\section{Gauss--Chebyshev quadrature for the scattering angle}

\subsection{Premises and the relative motion}

An ion of mass $M_1$ and laboratory kinetic energy $E$ approaches an atom of mass $M_2$ that is initially at rest. The motion is classical, nonrelativistic and elastic. The force derives from a central potential $V(r)$ with these properties: $V$ is continuously differentiable for $r>0$, nonnegative and nonincreasing, and $V(r)\to0$ as $r\to\infty$. The impact parameter $p$ is positive. The scattering angle $\theta$ is the angle between the initial and final relative velocities, which is the deflection in the centre-of-mass frame.

Let $v$ be the initial relative speed and $\mu=M_1M_2/(M_1+M_2)$ the reduced mass. Since $E=M_1v^2/2$, the energy of relative motion is
\begin{equation}
E_r=\frac{\mu v^2}{2}=\frac{M_2}{M_1+M_2}\,E .
\label{eq:er}
\end{equation}
Let $\psi$ be the polar angle of the separation vector in the orbital plane. Conservation of angular momentum and energy gives
\begin{equation}
r^2\dot\psi=pv,\qquad
\frac{\mu}{2}\left(\dot r^2+r^2\dot\psi^2\right)+V(r)=E_r .
\end{equation}
Eliminating $\dot\psi$ and dividing by $E_r=\mu v^2/2$ yields
\begin{equation}
\dot r^2=v^2F(r),\qquad
F(r)=1-\frac{V(r)}{E_r}-\frac{p^2}{r^2}.
\label{eq:radial}
\end{equation}

The derivative of $F$ is
\begin{equation}
F'(r)=\frac{2p^2}{r^3}-\frac{V'(r)}{E_r}>0,
\end{equation}
because $p>0$ and $V'\le0$. Moreover, $F\to-\infty$ as $r\to0$ and $F\to1$ as $r\to\infty$. Hence $F$ has one positive zero $R$, the distance of closest approach. The radial equation of motion is $\ddot r=v^2F'(r)/2$, so $\ddot r>0$ at $R$ and the inward motion turns outward there.

\subsection{The angle as a finite integral}

On the outward branch $\dot r=v\sqrt{F}$, so that $d\psi/dr=p/(r^2\sqrt F)$. The inward branch is its mirror image about the line through the point of closest approach. The separation vector therefore turns through
\begin{equation}
\Delta\psi=2p\int_R^\infty\frac{dr}{r^2\sqrt{F(r)}} .
\end{equation}
The integral converges at $R$ because $F'(R)>0$ makes the singularity an inverse square root. At large separation the transverse velocity $pv/r$ vanishes. The initial velocity is then antiparallel to the initial separation vector, and the final velocity is parallel to the final one. Thus $\theta=\pi-\Delta\psi$.

Set $u=R/r$, for which $dr/r^2=-du/R$. With
\begin{equation}
D(u)=F(R/u)=1-\frac{V(R/u)}{E_r}-\frac{p^2u^2}{R^2},
\end{equation}
the angle becomes
\begin{equation}
\theta=\pi-\frac{2p}{R}\int_0^1\frac{du}{\sqrt{D(u)}} .
\label{eq:angle}
\end{equation}
The singularity at $u=1$ is separated by defining
\begin{equation}
g(u)=\sqrt{\frac{1-u^2}{D(u)}},\qquad
\frac{1}{\sqrt{D(u)}}=\frac{g(u)}{\sqrt{1-u^2}} .
\label{eq:g}
\end{equation}

The function $g$ is continuous on the closed interval once its end values are set by limits. At $u=0$, $V(R/u)\to0$ gives $g(0)=1$. At $u=1$ both $1-u^2$ and $D$ vanish, with derivatives $-2$ and $D'(1)=-RF'(R)$. Their ratio gives
\begin{equation}
g(1)=\left[\frac{p^2}{R^2}-\frac{R\,V'(R)}{2E_r}\right]^{-1/2},
\label{eq:gone}
\end{equation}
which is finite because the bracket is positive.

Now put $u=\cos\varphi$. Then $du/\sqrt{1-u^2}=-d\varphi$, and
\begin{equation}
\theta=\pi-\frac{2p}{R}\int_0^{\pi/2}g(\cos\varphi)\,d\varphi .
\label{eq:phi}
\end{equation}

\subsection{The quadrature rule}

Divide $[0,\pi/2]$ into $n$ equal parts of width $\pi/(2n)$. Their midpoints are
\begin{equation}
\varphi_j=\frac{(2j-1)\pi}{4n},\qquad j=1,\ldots,n .
\end{equation}
The midpoint rule replaces the integral in Eq.~(\ref{eq:phi}) by $[\pi/(2n)]\sum_j g(\cos\varphi_j)$. The resulting approximation is
\begin{equation}
\boxed{\;
\theta_n=\pi\left\{1-\frac{p}{nR}\sum_{j=1}^{n}
g\!\left[\cos\frac{(2j-1)\pi}{4n}\right]\right\}\;}
\label{eq:rule}
\end{equation}
Since $g(\cos\varphi)$ is continuous, these Riemann sums converge to the integral, and $\theta_n\to\theta$ as $n\to\infty$.

To identify this as a Gauss rule, extend $g$ to $[-1,1]$ as $g(|u|)$. The points $\cos[(2j-1)\pi/(4n)]$ with $j=1,\ldots,2n$ are the zeros of the Chebyshev polynomial $T_{2n}(u)=\cos(2n\arccos u)$. They lie symmetrically about zero. Half of the equal-weight sum over these $2n$ points is the sum used above:
\begin{equation}
\frac12\,\frac{\pi}{2n}\sum_{j=1}^{2n}g(|\cos\varphi_j|)
=\frac{\pi}{2n}\sum_{j=1}^{n}g(\cos\varphi_j).
\end{equation}

It remains to establish the polynomial degree of the rule. For integer $k\ge1$ let $\alpha=k\pi/(2n)$ and $S_k=\sum_{j=1}^n\cos(2k\varphi_j)$. The product formula for sines and cosines gives a telescoping sum,
\begin{equation}
2\sin\alpha\,S_k
=\sum_{j=1}^n\left\{\sin(2j\alpha)-\sin[(2j-2)\alpha]\right\}
=\sin(k\pi)=0 .
\end{equation}
If $k$ is not a multiple of $2n$, then $\sin\alpha\ne0$ and $S_k=0$. If $k=2n\ell$ with integer $\ell\ge1$, each term equals $(-1)^\ell$, so
\begin{equation}
S_{2n\ell}=(-1)^\ell n .
\label{eq:alias}
\end{equation}
The integral of $\cos(2k\varphi)$ over $[0,\pi/2]$ is zero for every $k\ge1$. An even polynomial in $u=\cos\varphi$ of degree at most $4n-2$ is a combination of $\cos(2k\varphi)$ with $0\le k\le2n-1$, and is therefore integrated exactly. Odd polynomials integrate to zero on $[-1,1]$, as do their sums over symmetric nodes. The full rule with $2n$ nodes is thus exact through degree $4n-1$, the defining degree of Gauss quadrature with weight $1/\sqrt{1-u^2}$.

Equation~(\ref{eq:alias}) also gives the error. Suppose that $g(\cos\varphi)=\sum_{k\ge0}a_k\cos(2k\varphi)$ with $\sum_k|a_k|<\infty$. Summing term by term leaves $a_0$ and the coefficients whose index is a multiple of $2n$. Since the exact angle is $\theta=\pi(1-pa_0/R)$,
\begin{equation}
\theta_n-\theta=-\frac{\pi p}{R}\sum_{\ell=1}^{\infty}(-1)^\ell a_{2n\ell}.
\end{equation}

\subsection{Potentials for which every order is exact}

For $V=0$ the closest approach is $R=p$. Then $D=1-u^2$ and $g=1$, and Eq.~(\ref{eq:rule}) gives $\theta_n=0$ for every $n\ge1$.

The same cancellation occurs for $V(r)=C/r^2$ with $C\ge0$. The condition $F(R)=0$ gives $R^2=p^2+C/E_r$, so again $D=1-u^2$ and $g=1$. Hence
\begin{equation}
\theta_n=\theta=\pi\left(1-\frac{p}{\sqrt{p^2+C/E_r}}\right),
\qquad n\ge1 .
\end{equation}

\subsection{Illustration: arsenic on silicon at 50 keV}

Consider an arsenic ion incident on a free silicon atom at rest, with $M_1=$ 74.9216 amu, $M_2=$ 27.9769 amu, atomic numbers $Z_1=$ 33 and $Z_2=$ 14, and $p=$ 0.01 nm. The model potential is the universal screened Coulomb form
\begin{equation}
V(r)=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0r}\,\Phi(r/a),\qquad
\Phi(x)=\sum_{i=1}^{4}c_i e^{-d_ix},\qquad
a=\frac{\lambda a_0}{Z_1^s+Z_2^s},
\end{equation}
where $e$ is the elementary charge, $\varepsilon_0$ the vacuum permittivity and $a_0$ the Bohr radius. The assumed parameters are $\lambda=$ 0.8854, $s=$ 0.23 and

\begin{center}
\begin{tabular}{ccc}
$i$ & assumed $c_i$ & assumed $d_i$\\ \hline
1 & 0.1818 & 3.2\\
2 & 0.5099 & 0.9423\\
3 & 0.2802 & 0.4029\\
4 & 0.02817 & 0.2016
\end{tabular}
\end{center}

All $c_i$ and $d_i$ are positive, so $V$ meets the premises. Equation~(\ref{eq:er}) gives $E_r=$ 13.59 keV, and the screening length is $a=$ 0.01151 nm. With $b=p/a$, $X=R/a$ and $\epsilon=4\pi\varepsilon_0aE_r/(Z_1Z_2e^2)$, the closest approach follows from
\begin{equation}
1-\frac{\Phi(X)}{\epsilon X}-\frac{b^2}{X^2}=0 .
\end{equation}
Here $\epsilon=$ 0.2353 and $b=$ 0.8686, so $X=$ 1.6337 and $R=$ 0.01881 nm. The function in the quadrature is
\begin{equation}
g(u)=\left[\frac{1-u^2}{1-u\Phi(X/u)/(\epsilon X)-b^2u^2/X^2}\right]^{1/2}.
\end{equation}

The plot below compares $g(u)$ with the original integrand $1/\sqrt{D(u)}$ for this collision, at $E=$ 50 keV and $p=$ 0.01 nm. The original integrand rises steeply towards the closest approach at $u=1$, whereas $g$ stays close to 1 throughout. The quadrature therefore samples only a slowly varying function.

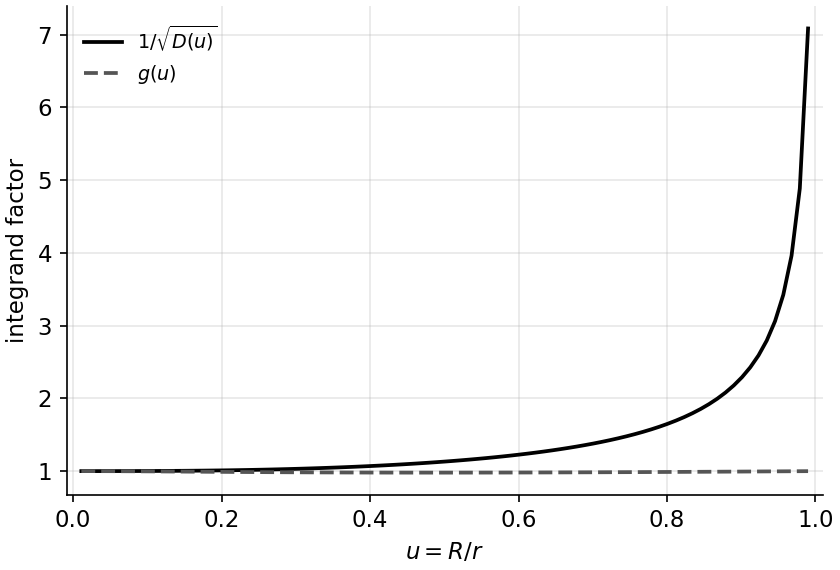

For comparison, Eq.~(\ref{eq:angle}) is integrated adaptively, with $u=1-w^2$ for $u>1/2$. On end intervals of width $\delta=$ 0.001 in $u$ and $w$ the integrand is replaced by its limiting value:
\begin{equation}
\int_0^1\frac{du}{\sqrt D}\simeq
\delta+\int_\delta^{1/2}\frac{du}{\sqrt{D(u)}}
+\sqrt2\,g(1)\,\delta
+\int_\delta^{1/\sqrt2}\frac{2w\,dw}{\sqrt{D(1-w^2)}} .
\end{equation}
This gives $\theta_{\mathrm{ref}}=$ 85.27480 degrees. Equation~(\ref{eq:rule}) gives

\begin{center}
\begin{tabular}{ccc}
$n$ & $\theta_n$ (degrees) & $\theta_n-\theta_{\mathrm{ref}}$ (degrees)\\ \hline
1 & 85.82455 & $0.54975$\\
2 & 85.45460 & $0.17980$\\
4 & 85.29277 & $0.01797$\\
8 & 85.27458 & $-0.00022$
\end{tabular}
\end{center}

For this model collision the eight-point result is a centre-of-mass scattering angle of 85.27 degrees.